\section{Depletion front and usable charge in a packed solid source}

\subsection{Premises and statement}

A carrier gas enters a packed bed of solid trimethylindium at $x=0$, free of precursor vapour, and leaves at $x=L$. The premises are as follows.
\begin{itemize}
\item The bed is isothermal, so the saturation concentration $c_s$ is constant.
\item The vapour is dilute, so the volume flow $Q$ is the same at every $x$ and at all times.
\item The gas moves in plug flow, without axial mixing, and the change in the amount of vapour stored in the gas is left out of the balance.
\item The solid is loaded uniformly, with $\sigma_0$ moles per unit length. Its transfer area per unit length stays constant until the solid at that place is exhausted, and is zero afterwards.
\end{itemize}
With $c$ the vapour concentration and $\sigma$ the remaining moles of solid per unit length, the balances where $\sigma>0$ are
\begin{equation}
Q\,\frac{\partial c}{\partial x}=\frac{Q}{\ell}\,(c_s-c)=-\frac{\partial\sigma}{\partial t}.
\label{eq:balance}
\end{equation}
This defines the saturation length $\ell$. Where $\sigma=0$, both derivatives vanish.

The shortfall is $s=1-c/c_s$, and its value at the outlet is $s_{\rm out}$. The endpoint for a tolerated shortfall $\varepsilon$ is the last instant at which $s_{\rm out}$ has not exceeded $\varepsilon$. The usable fraction $U$ is the part of the initial charge consumed by then. With $\Lambda=L/\ell$, the general statement is
\begin{equation}
U=1-\frac{1}{\Lambda}\left[\ln\frac1\varepsilon-1+\varepsilon\right],
\qquad e^{-\Lambda}\le\varepsilon<1 .
\label{eq:U}
\end{equation}

A mixed cell followed by a plug-flow cell gives this value exactly. This two-cell model is solved first, and the continuous bed is then solved for comparison. Lengths are measured in $\ell$, amounts of solid in $\sigma_0\ell$, and time in $\sigma_0\ell/(Qc_s)$. In these units the position is $\xi=x/\ell$, the time is $\tau$, the total charge is $\Lambda$, and saturated gas removes one unit of charge per unit of time.

\subsection{The two-cell model}

Divide the bed into an upstream cell A of length $a$ and a downstream cell B of length $b$:
\begin{equation}
b=\ln\frac1\varepsilon,\qquad a=\Lambda-b .
\label{eq:partition}
\end{equation}
The condition $a\ge0$ is the condition $\varepsilon\ge e^{-\Lambda}$. The initial charges are $q_A=a$ and $q_B=b$.

The gas in cell A is taken as fully mixed, so that all its solid meets the shortfall $s_A$ with which the gas leaves. Cell B is a distributed bed in plug flow, which obeys Eq.~(\ref{eq:balance}) at every depth. As long as solid remains at every depth, it passes on the fraction $e^{-b}=\varepsilon$ of the shortfall that enters it. While A holds solid and B holds solid at every depth, the gas balances are
\begin{equation}
\begin{pmatrix}1+a&0\\-\varepsilon&1\end{pmatrix}
\begin{pmatrix}s_A\\s_{\rm out}\end{pmatrix}
=\begin{pmatrix}1\\0\end{pmatrix},
\label{eq:matrix}
\end{equation}
with the solution
\begin{equation}
s_A=\frac{1}{1+a},\qquad s_{\rm out}=\frac{\varepsilon}{1+a}.
\label{eq:gas}
\end{equation}
The first row of Eq.~(\ref{eq:matrix}) equates the drop in shortfall across A, $1-s_A$, to the uptake $a s_A$ from its solid. The charges obey
\begin{equation}
\frac{dq_A}{d\tau}=-\frac{a}{1+a},\qquad
\frac{dq_B}{d\tau}=-\frac{1-\varepsilon}{1+a}.
\label{eq:charges}
\end{equation}
For $a>0$, cell A is therefore exhausted at
\begin{equation}
\tau_*=1+a .
\label{eq:time}
\end{equation}
At this instant cell B still holds
\begin{equation}
q_B(\tau_*)=b-(1-\varepsilon)=\ln\frac1\varepsilon-1+\varepsilon .
\label{eq:rest}
\end{equation}

These results require solid at every depth of B up to $\tau_*$. At depth $y$ inside B the local shortfall is $s_Ae^{-y}$, so the remaining fraction of the solid there is
\begin{equation}
w_B(y,\tau)=1-\frac{\tau}{1+a}\,e^{-y}.
\label{eq:profileB}
\end{equation}
It is positive throughout B for $\tau<\tau_*$ and reaches zero at $\tau_*$, at the entrance $y=0$. The requirement is thus met.

Before $\tau_*$ the outlet shortfall is $\varepsilon/(1+a)$, which is below $\varepsilon$. At $\tau_*$ cell A stops supplying vapour, gas with $s=1$ enters B, and the outlet shortfall rises to $\varepsilon$. From then on the solid in B is exhausted from the entrance inwards. The length that still holds solid is shorter than $b$, so by Eq.~(\ref{eq:balance}) the outlet shortfall exceeds $e^{-b}=\varepsilon$. Hence $\tau_*$ is the endpoint. Dividing the remainder (\ref{eq:rest}) by $\Lambda$ and subtracting from 1 gives Eq.~(\ref{eq:U}) without approximation.

If $\varepsilon=e^{-\Lambda}$, cell A has zero length and B receives gas with $s=1$ from the start. The outlet shortfall equals $\varepsilon$ from $\tau=0$ to $\tau=1$, when the entrance of B is exhausted. The endpoint is the end of this plateau, and Eqs.~(\ref{eq:time}) and (\ref{eq:rest}) hold there too.

\subsection{The continuous bed}

Let $w=\sigma/\sigma_0$. Where solid remains, Eq.~(\ref{eq:balance}) becomes
\begin{equation}
\frac{\partial s}{\partial\xi}=-s,\qquad
\frac{\partial w}{\partial\tau}=-s,\qquad s(0,\tau)=1 .
\label{eq:scaled}
\end{equation}
During $0\le\tau\le1$ the solution is $s=e^{-\xi}$ and $w=1-\tau e^{-\xi}$. The inlet is exhausted at $\tau=1$. A depletion front then moves into the bed, at the position
\begin{equation}
\Xi=\tau-1 .
\label{eq:front}
\end{equation}
Upstream of the front, $s=1$ and $w=0$. Downstream of it,
\begin{equation}
s=e^{-(\xi-\Xi)},\qquad w=1-e^{-(\xi-\Xi)} .
\label{eq:pattern}
\end{equation}
These functions satisfy Eq.~(\ref{eq:scaled}), join the earlier solution at $\tau=1$, and give $s=1$ and $w=0$ at the front. The profile keeps its shape while the front advances at unit speed, which is $Qc_s/\sigma_0$ in ordinary units.

The outlet shortfall is $e^{-(\Lambda-\Xi)}$. It equals $\varepsilon$ when the front is at $\Xi=\Lambda-\ln(1/\varepsilon)=a$, which is the boundary between the two cells. By Eq.~(\ref{eq:front}) the time is $1+a$, as in Eq.~(\ref{eq:time}). The remaining charge is
\begin{equation}
\int_0^b\left(1-e^{-y}\right)dy=b-1+e^{-b}
=\ln\frac1\varepsilon-1+\varepsilon ,
\label{eq:integral}
\end{equation}
which equals Eq.~(\ref{eq:rest}) and proves Eq.~(\ref{eq:U}) for the continuous bed.

\subsection{Why the two results coincide}

By the second relation in Eq.~(\ref{eq:scaled}), the solid at any plane is exhausted when the shortfall accumulated there reaches
\begin{equation}
\int s\,d\tau=1 .
\label{eq:invariant}
\end{equation}
In the continuous bed, this condition holds at the plane $\xi=a$ when the front arrives. In the two-cell model, all the solid in A meets $s_A$, and the same $s_A$ enters B. The shortfall accumulated at the entrance of B is therefore also 1 when A is exhausted. In both cases B passes on the fraction $\varepsilon$ of it and converts the fraction $1-\varepsilon$ into consumed solid. The last two terms in the bracket of Eq.~(\ref{eq:U}) are this consumption downstream of the front.

The agreement extends to the distribution of solid. At $\tau_*$, Eq.~(\ref{eq:profileB}) becomes $w_B=1-e^{-y}$, which is Eq.~(\ref{eq:pattern}) with $y=\xi-\Xi$. Cell A is empty in both descriptions. From then on B receives gas with $s=1$ and obeys the same balances as the continuous bed, so the two beds remain identical. A partition made for $\varepsilon$ thus also gives the exact usable fraction for every larger tolerance below 1.

\subsection{Numbers for the trimethylindium bed}

The given values are $\Lambda=20$, a tolerated shortfall of 1\,\%, and a charge of 100\,g. The cell lengths are $b=4.61$ and $a=15.4$ in units of $\ell$. Before $\tau_*$, Eq.~(\ref{eq:gas}) gives $s_A=0.0610$ and an outlet shortfall of 0.0610\,\%. The endpoint is at $\tau_*=16.39$, and the charge left in B is 3.62 units out of 20. Therefore
\begin{equation}
U=1-\frac{3.615}{20}=0.8192.
\label{eq:number}
\end{equation}
The usable charge is 81.9\,g, and 18.1\,g remains.

The table adds two larger tolerances. The swept fraction is the part of the bed behind the front, $1-\ln(1/\varepsilon)/\Lambda$. It is smaller than $U$ by $(1-\varepsilon)/\Lambda$, the solid taken from ahead of the front.

\begin{center}
\begin{tabular}{cccc}
\hline
Shortfall (\%) & Swept fraction (\%) & Usable fraction (\%) & Mass left (g)\\
\hline
1 & 77.0 & 81.9 & 18.1\\
10 & 88.5 & 93.0 & 7.01\\
50 & 96.5 & 99.0 & 0.966\\
\hline
\end{tabular}
\end{center}

At the lower limit $\varepsilon=e^{-\Lambda}$ the front is still at the inlet, and $U=(1-e^{-\Lambda})/\Lambda$, which is 5.00\,\% here.

\subsection{Difference before the endpoint}

The consumed charge at time $\tau$ is $\tau-\int_0^\tau s_{\rm out}\,d\tau'$. In the continuous bed, for $\tau\ge1$,
\begin{equation}
\int_0^\tau s_{\rm out}\,d\tau'
=e^{-\Lambda}+\int_1^\tau e^{\tau'-1-\Lambda}\,d\tau'
=e^{\tau-1-\Lambda}.
\label{eq:accumulated}
\end{equation}
At $\tau_*$ this integral is $\varepsilon$. The two-cell model gives $\tau_*\varepsilon/(1+a)=\varepsilon$ as well, so the time-averaged outlet shortfall up to the endpoint is $\varepsilon/(1+a)$ in both.

At earlier times $\tau\ge1$ the continuous bed has consumed more than the two cells by
\begin{equation}
\Delta(\tau)=\frac{\varepsilon\,\tau}{1+a}-e^{\tau-1-\Lambda}.
\label{eq:difference}
\end{equation}
This function is concave. Its derivative vanishes at $\tau=1+a-\ln(1+a)$, where
\begin{equation}
\Delta_{\max}=\varepsilon\,\frac{a-\ln(1+a)}{1+a}<\varepsilon .
\label{eq:max}
\end{equation}
For $\tau<1$ the difference is $\tau[\varepsilon/(1+a)-e^{-\Lambda}]$. It is not negative, because $e^{-\Lambda}=\varepsilon e^{-a}$ and $e^a\ge1+a$, and it does not exceed its value at $\tau=1$. Equation~(\ref{eq:max}) is thus the largest difference over the whole run. For the 1\,\% endpoint it is 0.0384\,\% of the initial charge.

The places from which the solid is taken differ far more. At $\tau_*/2$, cell A has lost half its solid uniformly. In the continuous bed the front then stands at $(a-1)/2$, so the first 36.0\,\% of the bed length is empty. The two-cell model therefore reproduces the endpoint time, the usable charge and the final distribution of solid exactly, while replacing the moving front by uniform depletion of the upstream cell.

The remaining fraction of solid $w$ is plotted against the position $\xi$ at $\tau_*/2$ and at $\tau_*$, for $\Lambda=20$ and a tolerated shortfall of 1\,\%. At $\tau_*/2$ the continuous bed is empty up to its front at $\xi=7.20$, whereas the two-cell model has a level profile throughout cell A. At $\tau_*$ a single curve describes both models, with solid left only beyond the cell boundary at $\xi=15.4$.

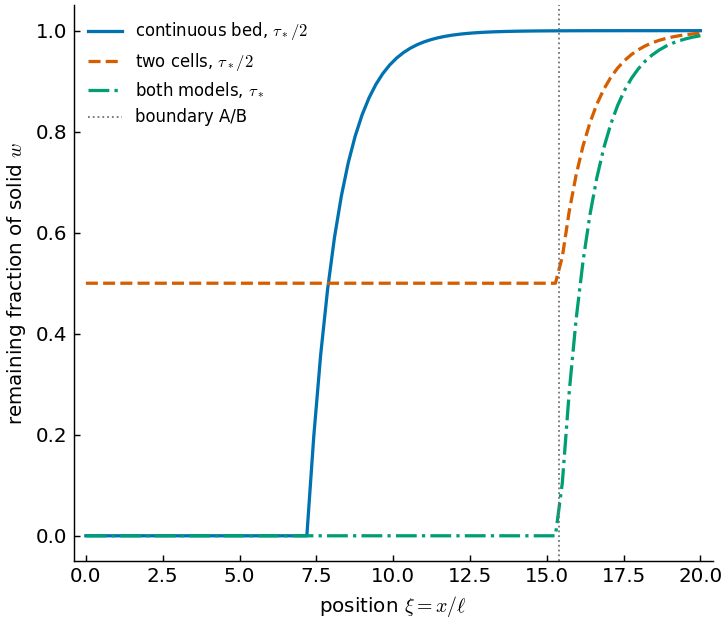

